Dear colleague,

For 100 keV electrons on carbon, I replace each atom by a static, bare point nucleus with $Z=$ 6. The beam is unpolarised and final spins are summed. Write $\beta=v/c$, $s=\sin(\theta/2)$ and $\zeta=\alpha Z$, with $\alpha$ the fine-structure constant.

**Dimensions.** The inputs are $m,v,c,\hbar,Ze^2/4\pi\varepsilon_0$ and $\theta$. Five dimensional quantities in three base units leave two groups, $\beta$ and $\zeta$, besides the angle. The relativistic Rutherford formula carries the area:

$$\sigma_R=\left(\frac{\zeta\hbar c}{2pv\,s^2}\right)^2,\qquad \frac{d\sigma}{d\Omega}=R(\beta,\zeta,s)\,\sigma_R .$$

The McKinley–Feshbach expansion, for $\zeta\to0$ at fixed $\beta$ and $s>0$, gives through first order

$$R=1-\beta^2s^2+\pi\zeta\beta\,s(1-s).$$

I call the second term the spin term and the third the charge term.

**Limits.** Expanding this polynomial about each end gives:

| Regime | $R$ with its leading correction |
|---|---|
| $\zeta\to0$ | $1-\beta^2s^2+\pi\zeta\beta s(1-s)$ |
| $s\to0$ | $1+\pi\zeta\beta s$ |
| $\eta=\pi-\theta\to0$ | $1-\beta^2+\beta(2\beta+\pi\zeta)\eta^2/8$ |
| $\beta\to0$ | $1+\pi\zeta\beta s(1-s)$ |
| $\delta=1-\beta\to0$ | $(1-s)(1+s+\pi\zeta s)+\delta\,[2s^2-\pi\zeta s(1-s)]$ |

The backward row uses $s=\cos(\eta/2)\simeq1-\eta^2/8$. For large $\zeta$ the polynomial grows linearly, but the premise $\zeta\to0$ then gives no information about the full ratio.

**Crossovers.** The two corrections cancel when $\beta s=\pi\zeta(1-s)$, hence at

$$s_\times=\frac{\pi\zeta}{\beta+\pi\zeta},\qquad \beta_\times=\frac{\pi\zeta(1-s)}{s},\qquad \zeta_\times=\frac{\beta s}{\pi(1-s)} .$$

Since $R-1=\beta(\beta+\pi\zeta)\,s(s_\times-s)$, the maximum lies at $s_\times/2$, with

$$R_{\max}-1=\frac{\beta(\pi\zeta)^2}{4(\beta+\pi\zeta)} .$$

At fixed $\beta$ and $s$, the limit $\zeta\to0$ ends on the spin-dominated side. The crossovers and the maximum are therefore properties of the truncated polynomial; the expansion alone does not prove them for the full ratio.

**Your beam.** From $\gamma=1+T/mc^2$, with $T$ the kinetic energy, and $\beta^2=1-\gamma^{-2}$, I get $\beta=$ 0.548 and $\zeta=$ 0.0438. The crossover is at $\theta_\times=$ 23.1°, and $R_{\max}-1=$ 0.00378.

| $\theta$ (degrees) | Spin term | Charge term | $R$ |
|---|---|---|---|
| 60 | −0.0751 | 0.0189 | 0.944 |
| 90 | −0.150 | 0.0156 | 0.865 |
| 120 | −0.225 | 0.00875 | 0.783 |
| 180 | −0.301 | 0 | 0.699 |

At 90°, $d\sigma/d\Omega=$ 1.92 × 10⁻⁹ nm² per steradian.

The curve with both terms lies above the spin-only curve $1-\beta^2s^2$ at all intermediate angles and meets it at both ends. Both are plotted against $\theta$ for your beam, with $T=$ 100 keV and $Z=$ 6 held fixed. The vertical line marks $\theta_\times$, where the two corrections cancel and $R$ returns to 1.

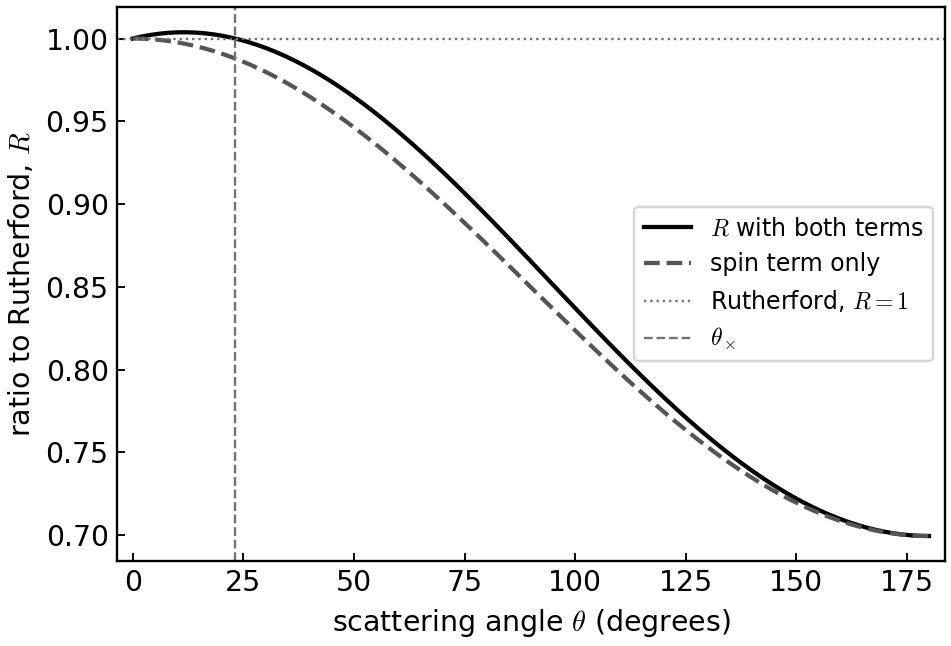

For single scattering into the backward hemisphere, use $d\Omega=8\pi s\,ds$ after the azimuthal integral. Averaging $R$ with weight $s^{-3}$ from $s=1/\sqrt2$ to 1 gives

$$B=1-\beta^2\ln2+\pi\zeta\beta\,(2\sqrt2-2-\ln2).$$

Here $B=$ 0.802: multiply the Rutherford rate for single deflections beyond a right angle by this factor.